# Mean bleaching under standing waves: the weak-absorption assumption

## Model and conventions

- The resist fills $0<z<d$, with the substrate at $z=0$. Light of vacuum wavelength $\lambda$ falls normally, with time factor $e^{-i\omega t}$. The index $n$ is unchanged by exposure, and $k=2\pi n/\lambda$.
- Above the film lies a transparent medium of the same index. From it comes a wave $e^{-ikz}$ of unit amplitude.
- The substrate fixes $U'/U$ of the field $U$ at $z=0$, such that a transparent film has reflection amplitude $\rho$ there. We take $\rho$ real, of either sign, with $|\rho|<1$.
- The film holds $N$ whole periods of the standing wave: $d=N\pi/k$. Brackets $\langle\cdot\rangle$ denote the mean over its thickness.
- $E$ is the dose carried by the incident wave, $C$ the exposure rate constant, and $x=CE$.

The inhibitor fraction $M$ starts at 1, does not diffuse, and bleaches by first-order kinetics. The absorption coefficient has a bleachable part $AM$ and a fixed part $B$:

$$\frac{\partial M}{\partial x}=-|U|^2M,\qquad U''+(k^2+ik\alpha)\,U=0,\qquad \alpha=AM+B. \tag{1}$$

Abbreviations: $\theta=2kz$ and $S=1+\rho^2$.

## Where the assumption enters

Weak absorption means setting $\alpha=0$ in the wave equation. Then

$$U_0=e^{-ikz}+\rho e^{ikz},\qquad |U_0|^2=f=S+2\rho\cos\theta .$$

This step is used twice. The intensity becomes independent of dose, so the kinetics integrates to $M_0=e^{-xf}$. The intensity also becomes periodic in $z$, so the thickness mean is a mean over $\theta$. With the modified Bessel functions $I_j(y)=\frac1{2\pi}\int_0^{2\pi}e^{y\cos\theta}\cos j\theta\,d\theta$,

$$m_0=\langle M_0\rangle=e^{-Sx}I_0(2\rho x),\qquad m_1=-\langle M_0\cos\theta\rangle=e^{-Sx}I_1(2\rho x). \tag{2}$$

The first formula is the Bessel law. Since $I_0>1$ for $\rho x\neq0$, more inhibitor remains than the $e^{-Sx}$ left by a uniform dose of the same mean. By Jensen's inequality this ordering holds for any nonuniform dose profile, so it survives absorption. The Bessel form needs a correction.

We expand to first order in $Ad$ and $Bd$ at fixed $x$, $\rho$ and $N$.

## First-order field

Put $U=U_0+U_1$. In the term containing $\alpha$, use $U_0$ and $\alpha_0=AM_0+B$:

$$U_1''+k^2U_1=-ik\alpha_0U_0 .$$

The correction must obey the substrate condition at $z=0$ and be purely upgoing at $z=d$. The homogeneous solutions $U_0$ and $e^{ikz}$ meet these two conditions respectively, and their Wronskian is $2ik$. Variation of parameters gives

$$U_1(z)=-\frac12\left[U_0(z)\int_z^d\alpha_0U_0\,e^{ikz'}dz'+e^{ikz}\int_0^z\alpha_0U_0^2\,dz'\right]. \tag{3}$$

The intensity changes by $w=2\,\mathrm{Re}(U_0^*U_1)$. Insert $U_0e^{ikz}=1+\rho e^{i\theta}$, $U_0^*e^{ikz}=e^{i\theta}+\rho$ and $U_0^2=e^{-i\theta}+2\rho+\rho^2e^{i\theta}$:

$$w(z)=-f(z)\int_z^d\alpha_0\,(1+\rho\cos\theta')\,dz'-\int_0^z\alpha_0\,K(\theta,\theta')\,dz', \tag{4}$$

$$K=(\rho+\cos\theta)(2\rho+S\cos\theta')+(1-\rho^2)\sin\theta\sin\theta' .$$

The first term comes from absorbers above the point $z$, the second from absorbers below it.

**Energy check.** By (3), the reflected fraction of the power falls by $\rho\int_0^d\alpha_0(2\rho+S\cos\theta)\,dz$. The fraction entering the substrate falls by $(1-\rho^2)\int_0^d\alpha_0(1+\rho\cos\theta)\,dz$. The two add to $\int_0^d\alpha_0f\,dz$, the fraction absorbed in the film.

## First-order mean inhibitor fraction

From (1), $M=\exp\left(-\int_0^x|U|^2ds\right)$, where $s$ is the running value of $x$. Hence

$$\langle M\rangle=m_0+\Delta,\qquad \Delta=-\left\langle M_0\int_0^x w\,ds\right\rangle ,$$

up to terms of second order in $Ad$ and $Bd$.

Equation (4) is linear in $\alpha_0$. The dose integral therefore replaces $\alpha_0$ by

$$a(z)=\int_0^x\alpha_0\,ds=Bx+A\,\frac{1-e^{-xf}}{f}.$$

What remains are integrals over the triangles $z'>z$ and $z'<z$. Reflect both coordinates, $z\to d-z$ and $z'\to d-z'$. For whole periods this leaves each cosine unchanged and reverses each sine, so both integrands are invariant, while the triangles are exchanged. Each triangle thus gives half the integral over the full square, and that integral factorises term by term. The sine term drops out because $\langle M_0\sin\theta\rangle=0$:

$$\Delta=\frac d2\Big[\langle M_0f\rangle\,\langle a(1+\rho\cos\theta)\rangle+\langle M_0(\rho+\cos\theta)\rangle\,\langle a(2\rho+S\cos\theta)\rangle\Big]. \tag{5}$$

Define $J_j=\int_0^x m_j(s)\,ds$ for $j=0,1$. By (2),

$$\langle M_0f\rangle=Sm_0-2\rho m_1,\qquad \langle M_0(\rho+\cos\theta)\rangle=\rho m_0-m_1,$$

$$\langle a\rangle=Bx+AJ_0,\qquad \langle a\cos\theta\rangle=-AJ_1 .$$

Collecting terms in (5) gives the first correction:

$$\boxed{\;\Delta=\frac d2\Big[G_0\,(Bx+AJ_0)-G_1\,AJ_1\Big]\;} \tag{6}$$

$$G_0=(1+3\rho^2)\,m_0-4\rho\,m_1,\qquad G_1=2\rho S\,m_0-(1+3\rho^2)\,m_1 .$$

Integrating $dm_0/dx=-\langle M_0f\rangle$ gives $SJ_0-2\rho J_1=1-m_0$, so one quadrature supplies both $J_0$ and $J_1$. Under $\rho\to-\rho$, $G_0$ and $J_0$ are even while $G_1$ and $J_1$ are odd. Thus $\Delta$ depends on $|\rho|$ alone.

## Reading the correction

Equation (6) has three parts.

- $\Delta_B=\tfrac12Bd\,xG_0$ comes from the fixed absorption.
- $\Delta_A=\tfrac12Ad\,J_0G_0$ comes from the remaining inhibitor, spread evenly through the film.
- $\Delta_g=-\tfrac12Ad\,J_1G_1$ comes from the absorption grating that the exposure writes. The inhibitor survives preferentially at the intensity minima, so $\alpha_0$ gains a $\cos\theta$ component that couples the two travelling waves.

For $\rho=0$ the grating term vanishes and $\Delta=\tfrac12d\,e^{-x}\left[Bx+A(1-e^{-x})\right]$. This is positive: absorption shades the film.

With reflection the sign can reverse. Write

$$G_0=m_0\left[1+3\rho^2-4|\rho|\,\frac{I_1(y)}{I_0(y)}\right],\qquad y=2|\rho|x .$$

The ratio $I_1/I_0$ rises from 0 towards 1. The rise is monotonic, because its derivative is the variance of $\cos\theta$ under the weight $e^{y\cos\theta}$. The bracket therefore falls towards $(1-|\rho|)(1-3|\rho|)$. For $|\rho|>1/3$, $G_0$ changes sign once, at the dose $x_*$ where

$$\frac{I_1(2|\rho|x_*)}{I_0(2|\rho|x_*)}=\frac{1+3\rho^2}{4|\rho|}. \tag{7}$$

To see the cause, evaluate (4) for a constant $\alpha_0$:

$$w=-\alpha_0\left[fd-(1-\rho^2)\left(z-\frac{\sin\theta}{2k}\right)\right].$$

At the minima $f=(1-|\rho|)^2$ and $\sin\theta=0$, and their mean height is $d/2$. The mean of $w$ over the minima is then

$$-\tfrac12\alpha_0d\,(1-|\rho|)(1-3|\rho|).$$

For $|\rho|>1/3$ the minima become brighter on average: absorption weakens the reflected wave more than the incident one, and the two cancel less completely. At high dose the remaining inhibitor sits at these minima, so a uniform absorber lowers $\langle M\rangle$.

## Size for a thin i-line film

Take a model of a diazonaphthoquinone (DNQ) resist on silicon, exposed at $\lambda$ = 365 nm. The following parameters are assumed, and the results are the model's:

- film index $n$ = 1.7 and substrate reflection $|\rho|$ = 0.6;
- $A$ = 0.8 µm⁻¹ and $B$ = 0.1 µm⁻¹;
- $C$ = 0.02 cm²/mJ.

A film of $N$ = 3 periods has $d$ = 322 nm. The expansion parameters are $Ad$ = 0.258 and $Bd$ = 0.0322. Equations (2) and (6) give:

| $x$ | $E$ (mJ/cm²) | $m_0$ | $\Delta_B$ | $\Delta_A$ | $\Delta_g$ | $\Delta$ | $\Delta/m_0$ (%) |
|---|---|---|---|---|---|---|---|
| 0.5 | 25 | 0.5532 | 0.0062 | 0.0369 | -0.0036 | 0.0394 | 7.1 |
| 1 | 50 | 0.3577 | 0.0049 | 0.0232 | -0.0036 | 0.0245 | 6.9 |
| 2 | 100 | 0.2009 | 0.0018 | 0.0060 | -0.0005 | 0.0073 | 3.6 |
| 4 | 200 | 0.0989 | -0.0003 | -0.0008 | 0.0015 | 0.0004 | 0.4 |
| 6 | 300 | 0.0580 | -0.0008 | -0.0014 | 0.0015 | -0.0007 | -1.2 |

At $x$ = 1, a uniform dose of the same mean as $Ef$ leaves 0.257, the Bessel law gives 0.358, and first-order absorption raises this to 0.382. The correction is 24% of the standing-wave excess $m_0-e^{-Sx}$. Its largest part is $\Delta_A$. The grating opposes it, and omitting $\Delta_g$ would overstate $\Delta$ by 15%. Since (6) is proportional to $d$, the relative correction at this dose is 2.3% for each period of thickness.

Equation (7) gives $x_*$ = 3.40, or $E$ = 170 mJ/cm². Beyond this dose $\Delta_B$ and $\Delta_A$ are negative. At $x$ = 6 they outweigh the grating term, which is positive there, and the first-order mean inhibitor fraction lies below the Bessel law.

The plot below shows $\Delta$ and its three parts against dose for this film, with $|\rho|$ = 0.6, $Ad$ = 0.258 and $Bd$ = 0.0322. The correction peaks at low dose, where $\Delta_A$ dominates and the grating term is negative. $\Delta_A$ and $\Delta_B$ cross zero together at $x_*$ = 3.40, but the grating term has turned positive by then, so the total changes sign only at a higher dose.

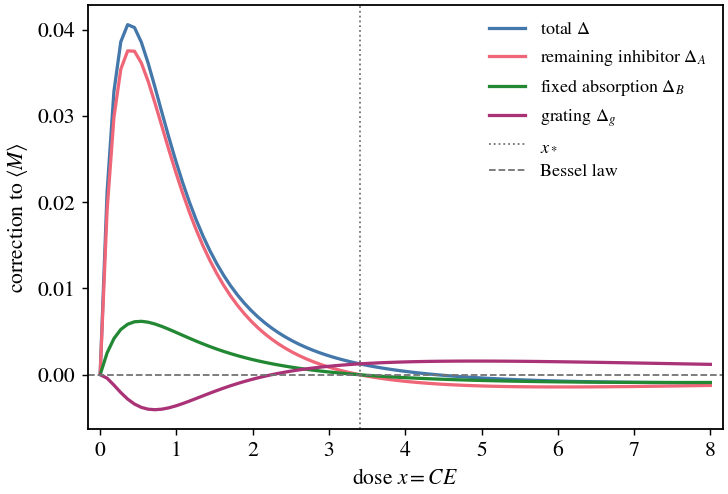

